# Area advantage of a dual-gate monolithic bidirectional switch

A bidirectional switch conducts in both directions when on and blocks both polarities when off. On a GaN channel it can be built from two transistors connected back to back, or as one device in which two gates share a drift region. We derive the ratio of the two areas at equal on-resistance and equal voltage rating. At each prompt marked **Predict**, write down an answer before reading on.

## Premises

1. **Channel.** Current flows laterally in a two-dimensional electron gas. In the on state the gas has a uniform sheet density $n_s$ and a constant mobility $\mu$. The on-resistance is the ratio of voltage to current in the limit of small terminal voltage.
2. **Geometry.** Each device is a rectangle with a length along the current and a width across it. Its area is the product of the two. Pads, isolation and gate drivers are not counted, and the connecting metal has zero resistance.
3. **Gated end.** A source contact, its gate and the gap between them form a gated end of length $a>0$. In the on state this whole length has the same sheet resistance as the drift region. A drain contact adds neither length nor resistance.
4. **Gates.** Each gate has a threshold $V_T>0$. The channel beneath it conducts when the gate potential exceeds that of at least one edge of this channel by more than $V_T$. Each gate is driven relative to the source of its own gated end, and in the off state it is tied to that source.
5. **Blocking.** A drift region of length $d>0$ holds any voltage up to the rating $V_B>V_T$ when a nonconducting gate adjoins its low-potential end. The length $d$ is the same for both designs and both polarities. A gated end by itself can hold a voltage $V_T$.

Both switches must meet the same target on-resistance $R$, measured between their outer terminals.

## Step 1. The area of a channel of given resistance

> **Predict.** A uniform channel is made twice as long while its resistance is kept fixed. By what factor does its area grow?

Take a channel of length $L$ and width $W$, and let $q$ be the elementary charge. A field of magnitude $E$ along the channel moves the electrons at speed $\mu E$, so the current has magnitude

$$I=q\,n_s\,\mu E\,W .$$

In a steady state the same current crosses every section. Since $n_s$, $\mu$ and $W$ are uniform, $E$ is uniform too, and the voltage across the channel is $EL$. Dividing voltage by current gives the channel resistance

$$R_{\mathrm{ch}}=R_s\frac{L}{W},\qquad R_s=\frac{1}{q\,n_s\,\mu}, \tag{1}$$

where $R_s$ is the sheet resistance. For a prescribed $R_{\mathrm{ch}}$ the width must be $W=R_sL/R_{\mathrm{ch}}$, and the area $A=WL$ is

$$A=\frac{R_sL^2}{R_{\mathrm{ch}}}. \tag{2}$$

Doubling the length therefore multiplies the area by 4. One factor of 2 is the length itself, and the other is the extra width that restores the resistance.

## Step 2. What one transistor can block

A single transistor consists of a gated end, a drift region and a drain contact, in that order. By premise 3 its length is

$$L_T=d+a .$$

> **Predict.** The source and the gate are both at zero potential. Does the transistor stay off for both signs of the drain voltage?

Put the drain at $+V$, with $0<V\le V_B$. Neither edge of the channel under the gate lies below zero, so the gate is not above either edge and the channel does not conduct. This gate adjoins the low-potential end of the drift region, and by premise 5 the transistor blocks.

Now put the drain at $-V$. The drift region connects the drain to the nearer edge of the gated channel, so the gate stands at $V$ above that edge. Once $V>V_T$, premise 4 makes the channel conduct.

The transistor thus blocks the rated voltage in one polarity and conducts in the other. A bidirectional switch needs a second gate, placed so that it adjoins the low-potential end of a drift region when the polarity is reversed.

## Step 3. Two ways to place the second gate

Call the outer terminals $S_1$ and $S_2$, and their gates $G_1$ and $G_2$.

The **back-to-back pair** joins two transistors at their drains. From $S_1$ to $S_2$ the current passes a gated end, a drift region, a second drift region and a second gated end. With $S_2$ positive, transistor 1 sees a positive drain voltage and blocks. With $S_1$ positive, transistor 2 blocks. The total length of the current path is

$$L_P=2L_T=2(d+a). \tag{3}$$

> **Predict.** For either polarity, one of the two drift regions does the blocking. Can a single drift region serve both polarities?

The **dual-gate switch** has a gated end, one drift region and a second gated end. In the off state, set $S_1$ and $G_1$ to zero and set $S_2$ and $G_2$ to $+V$, with $0<V\le V_B$.

As in Step 2, the channel under $G_1$ does not conduct. The second gated end drops at most $V_T$, because a larger drop would put $G_2$ more than $V_T$ above the inner edge of its channel, which would then conduct and raise the potential of that edge. The drift region takes the remaining voltage, which is at most $V_B$, and has the nonconducting gate $G_1$ at its low-potential end. By premise 5 the switch blocks.

The structure is symmetric under exchange of the labels 1 and 2. For the opposite polarity the same drift region therefore blocks, with $G_2$ as the nonconducting gate. With both gates on, the path conducts in either direction, and its length is

$$L_M=d+2a, \tag{4}$$

where $M$ stands for monolithic. Equations (3) and (4) give $L_P-L_M=d$: sharing removes one drift length and keeps both gated ends.

## Step 4. The area of the dual-gate switch

The three sections are in series and have a common width $W_M$ and a common sheet resistance. Applying (1) to each gives

$$R=\frac{R_s a}{W_M}+\frac{R_s d}{W_M}+\frac{R_s a}{W_M}=\frac{R_s(d+2a)}{W_M}.$$

Solving for the width and multiplying by the length (4), we find

$$W_M=\frac{R_s(d+2a)}{R},\qquad A_M=\frac{R_s(d+2a)^2}{R}. \tag{5}$$

## Step 5. The smallest area of the pair

The resistances of the two transistors must add up to $R$, but their widths can be chosen separately.

> **Predict.** Which division of the resistance minimises the total area? How does that area compare with the area of one transistor of resistance $R$?

Give transistor 1 the resistance $fR$ and transistor 2 the resistance $(1-f)R$, with $0<f<1$. Each has length $d+a$, so (2) gives the total area

$$A(f)=\frac{R_s(d+a)^2}{R}\left(\frac1f+\frac1{1-f}\right)=\frac{R_s(d+a)^2}{R\,f(1-f)} .$$

Completing the square in the denominator,

$$f(1-f)=\frac14-\left(f-\frac12\right)^2 ,$$

shows that it is largest at $f=1/2$, where it equals $1/4$. The area is therefore smallest for two identical transistors, each of resistance $R/2$. The width of each and the area of both together are

$$W_P=\frac{2R_s(d+a)}{R},\qquad A_P=\frac{4R_s(d+a)^2}{R}. \tag{6}$$

The pair takes 4 times the area of one transistor of resistance $R$. There are two devices, and each must be twice as wide to have half the resistance.

## Step 6. The area ratio

> **Predict.** Does the factor 4 carry over to the comparison with the dual-gate switch? Do $R_s$ and $R$ survive in the ratio?

Dividing (6) by (5) cancels both $R_s$ and $R$:

$$\boxed{\;\eta=\frac{A_P}{A_M}=\frac{4(d+a)^2}{(d+2a)^2}\;} \tag{7}$$

This is the area advantage under premises 1 to 5. It falls short of 4 because the dual-gate switch is longer than a single transistor by one gated end. A pair with unequal widths has a larger area than (6), so (7) is the smallest ratio that a pair can reach.

Using $L_P=L_M+d$, the result can also be written

$$\eta=\left(\frac{L_P}{L_M}\right)^2=\left(1+\frac{d}{d+2a}\right)^2 . \tag{8}$$

The square is that of Step 1: the pair is longer by the factor $L_P/L_M$ and must be wider by the same factor. Since $d/(d+2a)$ lies between 0 and 1, equation (8) proves that $1<\eta<4$.

Equations (5) and (6) also show that the product of resistance and area is independent of width for each design. If the two switches are given equal areas, the pair therefore has $\eta$ times the on-resistance of the dual-gate switch.

## Step 7. The approach to the limit

> **Predict.** How long must the drift region be, in units of $a$, for the advantage to reach 2? How long for it to reach 3?

Put $x=d/a$. Equation (7) and its derivative become

$$\eta=\frac{4(x+1)^2}{(x+2)^2},\qquad \frac{\mathrm d\eta}{\mathrm dx}=\frac{8(x+1)}{(x+2)^3}>0 .$$

The advantage rises steadily with $x$. As $x\to0$ it tends to 1, since both designs reduce to the same two gated ends. As $x\to\infty$ it tends to 4, with a shortfall

$$4-\eta=\frac{4\left[(x+2)^2-(x+1)^2\right]}{(x+2)^2}=\frac{4(2x+3)}{(x+2)^2}.$$

For $d\gg a$ the leading term of this shortfall is $8/x=8a/d$.

To find the $x$ needed for a chosen $\eta$, take the positive square root of the ratio, which gives $\sqrt\eta\,(x+2)=2(x+1)$. Collecting the terms in $x$ yields

$$x=\frac{2\left(\sqrt\eta-1\right)}{2-\sqrt\eta}. \tag{9}$$

An advantage of 2 requires $x=\sqrt2$, or 1.41. An advantage of 3 requires $x=2(1+\sqrt3)$, or 5.46.

## Step 8. The role of premise 3

> **Predict.** Suppose the gated ends are more resistive than the drift region. Does the advantage grow or shrink?

Let each gated end have the sheet resistance $kR_s$, with $k>0$. It then contributes like a length $ka$ to the resistance, while still occupying a length $a$. The widths become $R_s(d+2ka)/R$ for the dual-gate switch and $2R_s(d+ka)/R$ for the pair. Multiplying by the unchanged lengths (4) and (3) and taking the ratio gives

$$\eta_k=\frac{2(d+a)}{d+2a}\cdot\frac{2(d+ka)}{d+2ka}.$$

The second factor equals $1+d/(d+2ka)$, which decreases with $k$ and lies between 1 and 2. More resistive gated ends therefore reduce the advantage, and the bounds $1<\eta_k<4$ still hold.

The rise from 1 towards 4 is common to all three curves of $\eta_k$ against $x=d/a$, drawn for $k=1$, 3 and 9, but it comes at longer drift lengths as $k$ grows. The curve for $k=1$ is equation (7), which passes 2 at $x$ = 1.41 and 3 at $x$ = 5.46, as found in Step 7.

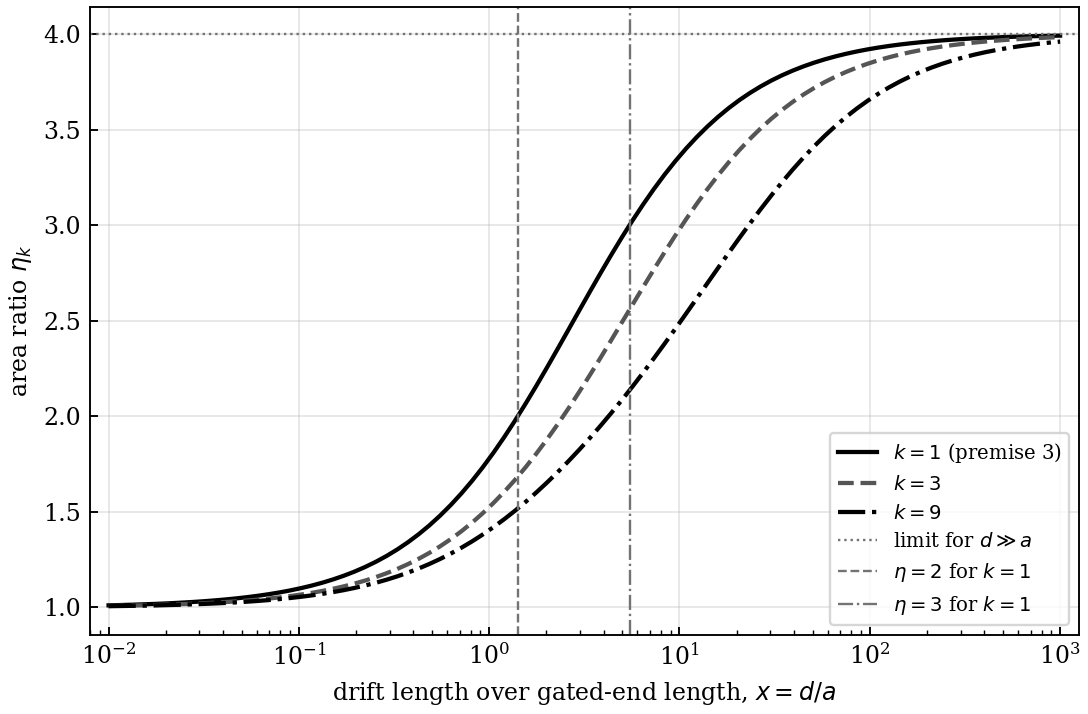

Now return to $k=1$ and let each transistor of the pair have a drain contact of length $c$ and sheet resistance $R_s$. The dual-gate switch has no drain contact, so (5) is unchanged, while $d+a$ becomes $d+a+c$ in (6). The ratio is then

$$\eta_c=\frac{4(d+a+c)^2}{(d+2a)^2}.$$

This stays below 4 if $c<a$, and it reduces to (7) at $c=0$.

## Step 9. Numerical illustration

Take a switch rated at 100 V, with a drift length $d$ of 3 µm and gated ends of length $a$ equal to 2 µm, under premises 1 to 5. Premise 5 then requires the drift region to hold a mean field of up to $V_B/d$, which is 33.3 V/µm.

> **Predict.** Here $x$ is 1.5. Use Step 7 to decide whether the advantage is nearer 2 or 4.

This $x$ is slightly above $\sqrt2$, so the advantage is slightly above 2. Equation (7) gives a ratio $\eta$ of **2.04**. The dual-gate switch saves the fraction $1-1/\eta$ of the pair's area, which is 51 percent.

To obtain absolute sizes, take a model channel with an assumed sheet density of 1.0 × 10¹³ cm⁻² and an assumed mobility of 1500 cm²/(V s). By (1) its sheet resistance is 416 Ω per square. For a target on-resistance of 0.1 Ω, equations (3) to (6) give these model values:

| Quantity | Dual-gate switch | Back-to-back pair |
|---|---|---|
| Length of current path (µm) | 7 | 10 |
| Width of each device (mm) | 29.1 | 41.6 |
| Total area (mm²) | 0.204 | 0.416 |

The widths and areas depend on the assumed density and mobility, but their ratios do not. The pair is 1.43 times as long and 1.43 times as wide as the dual-gate switch, so at equal on-resistance it takes 2.04 times the area.